# Why does the FORA energy of a hydrogen-like ion lie above the Dirac energy?

## Question

The first-order regular approximation (FORA) is written as a correction to the zeroth-order regular approximation (ZORA):

$$H_{\rm FORA}=H_{\rm ZORA}-\tfrac12\{X_0^\dagger X_0,\;H_{\rm ZORA}\}.$$

Where does the anticommutator come from, and what energy does it give? For a hydrogen-like ion, how is that energy related to the Dirac energy, and what fixes the sign of the difference? I would like to see each step, with numbers for the 1s level of Zn²⁹⁺.

## Answer

The anticommutator comes from the normalisation of the two-component wave function, and it multiplies the ZORA energy $E_Z$ by $1-\langle X_0^\dagger X_0\rangle$. For a Coulomb potential the Dirac energy is the sum of a geometric series with first term $E_Z$ and a negative ratio. FORA keeps two terms of that series, so it ends up on the other side of the sum from ZORA. The derivation follows.

### 1. Premises and conventions

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that the speed of light is $c=1/\alpha$, with $\alpha$ the fine-structure constant. Energies are measured from the rest energy $c^2$. The abbreviation $\Pi=\boldsymbol\sigma\cdot\mathbf p$ contains the Pauli matrices $\boldsymbol\sigma$ and the momentum $\mathbf p=-i\nabla$, and $\{A,B\}=AB+BA$.

1. One electron obeys the Dirac equation in a static central potential $V(r)\le0$. The nucleus is fixed and there is no radiation field. "Dirac energy" means an eigenvalue of this model.
2. The state is bound, with $-2c^2<E<0$. Its components are square integrable and have finite expectation values of $V$.
3. The level is nondegenerate among the states of the same $j$, $m_j$ and parity.
4. From section 6 onward the nucleus is a point charge, $V=-Z/r$ with $0<Z<c$. By the Sommerfeld fine-structure formula, the bound Dirac levels then lie in $-c^2<E<0$ and satisfy premise 3.

For a real function $f(r)$, the expectation value of $\Pi f\Pi$ in a state $\psi$ is understood as $\int f\,|\Pi\psi|^2\,d^3r$.

### 2. Eliminating the small component

With a large component $\phi$ and a small component $\chi$, each a two-spinor, the Dirac equation reads

$$V\phi+c\,\Pi\chi=E\phi,\qquad c\,\Pi\phi+(V-2c^2)\chi=E\chi. \tag{1}$$

Premises 1 and 2 make $2c^2-V+E$ positive everywhere, so the second equation can be solved for $\chi$:

$$\chi=X(E)\,\phi,\qquad X(E)=\frac{c}{2c^2-V+E}\,\Pi. \tag{2}$$

Inserting this in the first equation gives

$$\left[V+\Pi\,\frac{c^2}{2c^2-V+E}\,\Pi\right]\phi=E\phi. \tag{3}$$

Equations (2) and (3) together are equivalent to (1). The operator in (3) acts on two components, but it contains the eigenvalue $E$. The next two sections remove this dependence order by order.

### 3. The regular expansion

Define

$$w(r)=\frac1{2c^2-V(r)},\qquad 0<w\le\frac1{2c^2}.$$

The denominator in (3) then expands as

$$\frac1{2c^2-V+E}=\frac{w}{1+Ew}=w\sum_{n=0}^\infty(-Ew)^n. \tag{4}$$

Since $|Ew|\le|E|/2c^2<1$, this series converges uniformly in $r$. That includes the neighbourhood of a Coulomb singularity, where $V\to-\infty$ and $w\to0$. This is the sense in which the expansion is called regular.

To count orders, replace $Ew$ by $\lambda Ew$ with $0\le\lambda\le1$:

$$\left[V+\Pi\,\frac{c^2w}{1+\lambda Ew}\,\Pi\right]\phi=E\phi. \tag{5}$$

At $\lambda=1$ this is the Dirac problem (3). I call the Taylor series of the eigenvalue $E(\lambda)$ about $\lambda=0$ the *regular series*, and "order" means the power of $\lambda$.

At $\lambda=0$ the operator no longer depends on $E$. It is the ZORA Hamiltonian,

$$H_{\rm ZORA}=V+\Pi\,c^2w\,\Pi. \tag{6}$$

The corresponding approximation to (2) is $X_0=X(0)=c\,w\,\Pi$. Because $\Pi$ is Hermitian and $w$ is real, $X_0^\dagger=\Pi\,c\,w$, and therefore

$$A\equiv X_0^\dagger X_0=\Pi\,c^2w^2\,\Pi. \tag{7}$$

Now use the algebraic identity

$$\frac{w}{1+\lambda Ew}=w-\lambda Ew^2+\frac{\lambda^2E^2w^3}{1+\lambda Ew},$$

which is verified by multiplying through by $1+\lambda Ew$. Placed between the two factors $\Pi$ and multiplied by $c^2$, its first term gives the kinetic part of (6), and its second gives $-\lambda EA$. Equation (5) becomes

$$\left[H_{\rm ZORA}-\lambda EA+\lambda^2E^2\,\Pi\,\frac{c^2w^3}{1+\lambda Ew}\,\Pi\right]\phi=E\phi. \tag{8}$$

### 4. Where the anticommutator comes from

The last term in the bracket of (8) is of second order and does not affect the first-order energy. Dropping it and moving the term in $A$ to the right gives

$$H_{\rm ZORA}\,\phi=E\,(1+\lambda A)\,\phi. \tag{9}$$

This is a generalised eigenvalue problem with the metric $1+\lambda A$. For any $\phi$,

$$\langle\phi|1+\lambda A|\phi\rangle=\|\phi\|^2+\lambda\,\|X_0\phi\|^2.$$

At $\lambda=1$ the right side is the squared norm of a four-component spinor with large component $\phi$ and small component $X_0\phi$. The same formula shows that $1+\lambda A\ge1$, so the metric has a positive square root with a bounded inverse.

Introduce the renormalised function $\Phi=(1+\lambda A)^{1/2}\phi$, whose ordinary norm includes this small-component contribution. Multiplying (9) from the left by $(1+\lambda A)^{-1/2}$ gives an ordinary eigenvalue problem:

$$(1+\lambda A)^{-1/2}\,H_{\rm ZORA}\,(1+\lambda A)^{-1/2}\,\Phi=E\,\Phi.$$

As a formal power series, $(1+\lambda A)^{-1/2}=1-\tfrac12\lambda A+O(\lambda^2)$. The left factor contributes $-\tfrac12\lambda AH_{\rm ZORA}$ at first order, and the right factor contributes $-\tfrac12\lambda H_{\rm ZORA}A$. The operator is thus

$$H_{\rm ZORA}-\tfrac{\lambda}{2}\left(AH_{\rm ZORA}+H_{\rm ZORA}A\right)+O(\lambda^2).$$

Keeping the first order and setting $\lambda=1$ yields

$$\boxed{H_{\rm FORA}=H_{\rm ZORA}-\tfrac12\{X_0^\dagger X_0,\;H_{\rm ZORA}\}.} \tag{10}$$

The two halves of the anticommutator are the two inverse square roots of the metric, one on each side.

### 5. The first-order energy

Let $\psi$ be a normalised bound ZORA eigenfunction of definite $j$, $m_j$ and parity:

$$H_{\rm ZORA}\,\psi=E_Z\,\psi,\qquad\langle\psi|\psi\rangle=1.$$

For a central potential, both $H_{\rm ZORA}$ and $A$ commute with the total angular momentum and with parity. The perturbation therefore does not connect different symmetry sectors. By premise 3, nondegenerate Rayleigh–Schrödinger theory applies within each sector, and the energy through first order is the expectation value of (10) in $\psi$. This expectation value is what $E_{\rm FORA}$ denotes below.

In each half of the anticommutator, let $H_{\rm ZORA}$ act on the $\psi$ next to it:

$$\langle\psi|\{A,H_{\rm ZORA}\}|\psi\rangle=\langle A\psi|H_{\rm ZORA}\psi\rangle+\langle H_{\rm ZORA}\psi|A\psi\rangle=2E_Z\langle\psi|A|\psi\rangle.$$

It follows that

$$\boxed{E_{\rm FORA}=E_Z\,(1-a),\qquad a=\langle\psi|X_0^\dagger X_0|\psi\rangle.} \tag{11}$$

The number $a=\|X_0\psi\|^2$ is positive, since a normalisable $\psi$ cannot have $\Pi\psi=0$. For $E_Z<0$ the correction $-aE_Z$ is then positive: the first-order term raises a bound ZORA level. Up to here the form of $V(r)$ has not been specified.

### 6. The value of $a$ for a Coulomb potential

Take $V=-Z/r$, so that $w=1/(2c^2+Z/r)$. Write the ZORA energy and $a$ as

$$E_Z=\langle V\rangle+T,\qquad T=\int c^2w\,|\Pi\psi|^2\,d^3r,\qquad a=\int c^2w^2\,|\Pi\psi|^2\,d^3r.$$

A virial argument connects these integrals. The dilated functions $\psi_t(\mathbf r)=t^{3/2}\psi(t\mathbf r)$ are normalised for every $t>0$. On changing the integration variable to $t\mathbf r$, each $1/r$ and each $\Pi$ acquires a factor $t$. The expectation value of $H_{\rm ZORA}$ in $\psi_t$ is therefore

$$\mathcal E(t)=t\,\langle V\rangle+t^2\int\frac{c^2\,|\Pi\psi|^2}{2c^2+tZ/r}\,d^3r.$$

An expectation value is stationary at an eigenfunction under variations that preserve the norm. Hence $\mathcal E'(1)=0$, which reads

$$0=\langle V\rangle+2T-\int c^2w^2\,\frac Zr\,|\Pi\psi|^2\,d^3r.$$

The definition of $w$ gives $wZ/r=1-2c^2w$, so the last integral equals $T-2c^2a$. The condition becomes

$$0=\langle V\rangle+T+2c^2a=E_Z+2c^2a.$$

For each bound state of a hydrogen-like ion, then,

$$a=-\frac{E_Z}{2c^2}, \tag{12}$$

and (11) turns into

$$\boxed{E_{\rm FORA}=E_Z\left(1+\frac{E_Z}{2c^2}\right).} \tag{13}$$

### 7. The Dirac energy in terms of the ZORA energy

For the Coulomb potential, (5) can be solved in terms of the ZORA problem at every $\lambda$. Written out, it is

$$\left[-\frac Zr+\Pi\,\frac{c^2}{2c^2+\lambda E+Z/r}\,\Pi\right]\phi=E\phi.$$

Define a scale factor and a scaled coordinate by

$$s=1+\frac{\lambda E}{2c^2},\qquad\mathbf r'=s\,\mathbf r.$$

Premise 2 ensures $s>0$. With $\Pi'$ built from the gradient in $\mathbf r'$, the three ingredients of the operator transform as

$$\frac Zr=s\,\frac Z{r'},\qquad\Pi=s\,\Pi',\qquad2c^2+\lambda E+\frac Zr=s\left(2c^2+\frac Z{r'}\right).$$

The potential term gains one factor $s$. The kinetic term gains $s^2$ from the momenta and $1/s$ from the denominator, which is again one factor $s$. Dividing the equation by $s$ leaves

$$\left[-\frac Z{r'}+\Pi'\,\frac{c^2}{2c^2+Z/r'}\,\Pi'\right]\phi=\frac Es\,\phi.$$

The bracket is $H_{\rm ZORA}$ in the coordinate $\mathbf r'$, with the same nuclear charge. So $\phi(\mathbf r)$ is proportional to $\psi(s\mathbf r)$, and

$$E_Z=\frac Es=\frac{E}{1+\lambda E/2c^2}. \tag{14}$$

Solving for $E$ and using (12) gives

$$E(\lambda)=\frac{E_Z}{1-\lambda E_Z/2c^2}=\frac{E_Z}{1+\lambda a}. \tag{15}$$

Conversely, start from a ZORA eigenfunction with $E_Z<0$ and define $E$ by (15). Then $s=1/(1+\lambda a)$ is positive, and the steps can be read backwards to give a solution of (5). A dilation preserves square integrability, the finiteness of $\langle V\rangle$, the angular quantum numbers and the number of radial nodes. The bound states of the two problems therefore correspond one to one.

At $\lambda=1$, equation (15) gives the Dirac energy:

$$\boxed{E_D=\frac{E_Z}{1-E_Z/2c^2}=\frac{E_Z}{1+a}.} \tag{16}$$

The same scaling gives $a$ a meaning in the Dirac problem. In (2), the factor $s$ from $\Pi$ cancels the factor $s$ from the denominator. If $\phi(\mathbf r)=\psi(s\mathbf r)$, it follows that $\chi(\mathbf r)=(X_0\psi)(s\mathbf r)$. Both squared norms acquire the same Jacobian $s^{-3}$, so

$$\frac{\|\chi\|^2}{\|\phi\|^2}=a.$$

Thus $a$ is the weight of the small component relative to the large one in the Dirac state.

### 8. The geometric series and the FORA error

Expanding (15) in $\lambda$ shows that the regular series is geometric:

$$E(\lambda)=E_Z\sum_{n=0}^\infty(-\lambda a)^n. \tag{17}$$

Its first-order coefficient is $-aE_Z$, in agreement with the perturbation result (11). The series converges at $\lambda=1$ if $a<1$. From (12) and (14),

$$a=\frac{-E_D}{2c^2+E_D},$$

so $a<1$ is equivalent to $E_D>-c^2$. By premise 4, this holds for every bound level with $Z<c$.

Let $E^{(N)}$ be the sum through order $N$ at $\lambda=1$, so that $E^{(0)}=E_Z$ and $E^{(1)}=E_{\rm FORA}$. The formula for a finite geometric sum gives

$$E^{(N)}=E_Z\,\frac{1-(-a)^{N+1}}{1+a}=E_D\left[1-(-a)^{N+1}\right],$$

and hence

$$E^{(N)}-E_D=-E_D\,(-a)^{N+1}. \tag{18}$$

Each further order multiplies the error by $-a$, reducing its size and reversing its sign. Since $E_D<0$, the first two cases are

$$E_Z-E_D=aE_D<0,\qquad E_{\rm FORA}-E_D=-a^2E_D>0.$$

ZORA overbinds by the fraction $a$ of the Dirac binding energy, and FORA underbinds by the fraction $a^2$:

$$E_Z<E_D<E_{\rm FORA}.$$

To express the FORA error through $E_Z$, insert (12) and (16):

$$\boxed{E_{\rm FORA}-E_D=-\frac{E_Z^3}{4c^4}\,\frac1{1-E_Z/2c^2}=-\frac{E_Z^3}{4c^4}\,\bigl[1+O(a)\bigr].} \tag{19}$$

The leading term $-E_Z^3/4c^4$ is positive because $E_Z$ is negative. It is the first omitted term of (17) with its sign reversed, and it equals $1+a$ times the full difference.

### 9. The 1s state in closed form

An explicit eigenfunction supplies $E_Z$ and allows (12) to be checked by direct integration. For a radial function $f$, the Pauli identity gives

$$\Pi f\Pi=-\nabla\cdot f\nabla+\frac{f'}{r}\,\boldsymbol\sigma\cdot\mathbf L,$$

where $\mathbf L$ is the orbital angular momentum and a prime on a radial function denotes $d/dr$. For an s state, $\psi$ is a radial function $R(r)$ times a constant spinor, and the term in $\mathbf L$ vanishes. The ZORA equation reduces to

$$-\frac Zr\,R-\frac1{r^2}\left(r^2fR'\right)'=E_ZR,\qquad f=c^2w=\frac{c^2r}{Z+2c^2r}.$$

Try the nodeless function $R=r^{\gamma-1}e^{-\zeta r}$, with constants $\gamma$ and $\zeta$ to be found. Then

$$fR'=-c^2\,\frac{(1-\gamma)+\zeta r}{Z+2c^2r}\,R.$$

The fraction is independent of $r$ if $\zeta=2c^2(1-\gamma)/Z$, in which case $fR'=-\tfrac12\zeta R$. The left side of the radial equation becomes

$$-\frac Zr\,R+\frac\zeta2\left(R'+\frac{2R}r\right)=\left[\frac\zeta2(1+\gamma)-Z\right]\frac Rr-\frac{\zeta^2}2\,R.$$

The term in $1/r$ disappears if $\zeta=2Z/(1+\gamma)$. Equating the two expressions for $\zeta$ gives $c^2(1-\gamma^2)=Z^2$. A finite $\langle V\rangle$ requires the positive root, so

$$\gamma=\sqrt{1-Z^2/c^2},\qquad E_Z=-\frac{\zeta^2}2=-2c^2\,\frac{1-\gamma}{1+\gamma}. \tag{20}$$

For this state $|X_0\psi|$ is proportional to $|c\,wR'|=|fR'|/c=(\zeta/2c)R$. The ratio $|X_0\psi|/|\psi|$ is thus the constant $\zeta/2c$, and

$$a=\frac{\zeta^2}{4c^2}=\frac{1-\gamma}{1+\gamma}, \tag{21}$$

which agrees with (12). Equations (16) and (11) now give

$$E_D=-c^2(1-\gamma),\qquad E_{\rm FORA}=-4c^2\,\frac{\gamma(1-\gamma)}{(1+\gamma)^2}. \tag{22}$$

The first of these is the 1s level of the Sommerfeld formula. Expanding the three energies in powers of $Z^2/c^2$ gives

$$E_D=-\frac{Z^2}2-\frac{Z^4}{8c^2}-\frac{Z^6}{16c^4}-\dots$$

$$E_Z=-\frac{Z^2}2-\frac{Z^4}{4c^2}-\frac{5Z^6}{32c^4}-\dots$$

$$E_{\rm FORA}=-\frac{Z^2}2-\frac{Z^4}{8c^2}-\frac{Z^6}{32c^4}-\dots$$

For the 1s level, ZORA has twice the Dirac term of order $c^{-2}$. FORA reproduces that term and has half the Dirac term of order $c^{-4}$. The leading FORA error is $+Z^6/32c^4$, which is also what (19) gives with $E_Z\to-Z^2/2$.

### 10. Numerical illustration: Zn²⁹⁺ 1s

Take a fixed point nucleus with $Z$ = 30, and $c=1/\alpha$ = 137.036. Equations (20) and (21) give $\gamma$ = 0.975743 and $a$ = 0.012278. The partial sums of (17) and their errors are listed below, with energies in hartree ($E_h$) unless marked otherwise.

| Level | Energy ($E_h$) | Energy minus $E_D$ ($E_h$) | Energy minus $E_D$ (eV) |
|---|---|---|---|
| ZORA, $N=0$ | -461.1176 | −5.593 | −152.2 |
| FORA, $N=1$ | -455.4562 | 0.06867 | 1.868 |
| Second order, $N=2$ | -455.5257 | −8.43 × 10⁻⁴ | −0.0229 |
| Dirac | -455.5249 | 0 | 0 |

The errors alternate in sign, and each is smaller in size than the one before by the factor $1/a$ = 81.4, as (18) requires. The leading term of (19) is $-E_Z^3/4c^4$ = 0.06951 $E_h$, which exceeds the full FORA error by 1.23 percent. Dividing it by $1+a$ gives the tabulated difference: the FORA energy of Zn²⁹⁺ 1s lies 0.06867 $E_h$, or 1.87 eV, above the Dirac energy.

The plot below shows the signed errors (18) of the 1s level, as percentages of the Dirac binding energy $|E_D|$, against the charge $Z$ of the point nucleus. All three grow in size with $Z$, but their signs never change: ZORA ($-a$) and the second-order sum ($-a^3$) lie below the Dirac energy, and FORA ($+a^2$) lies above it. At the marked charge of Zn²⁹⁺, $Z$ = 30, ZORA overbinds by 1.23 percent and FORA underbinds by only 0.015 percent.

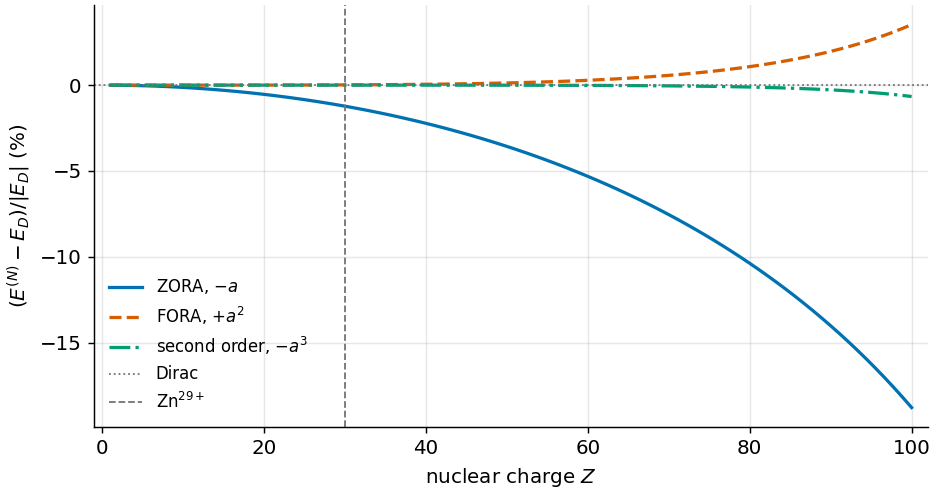

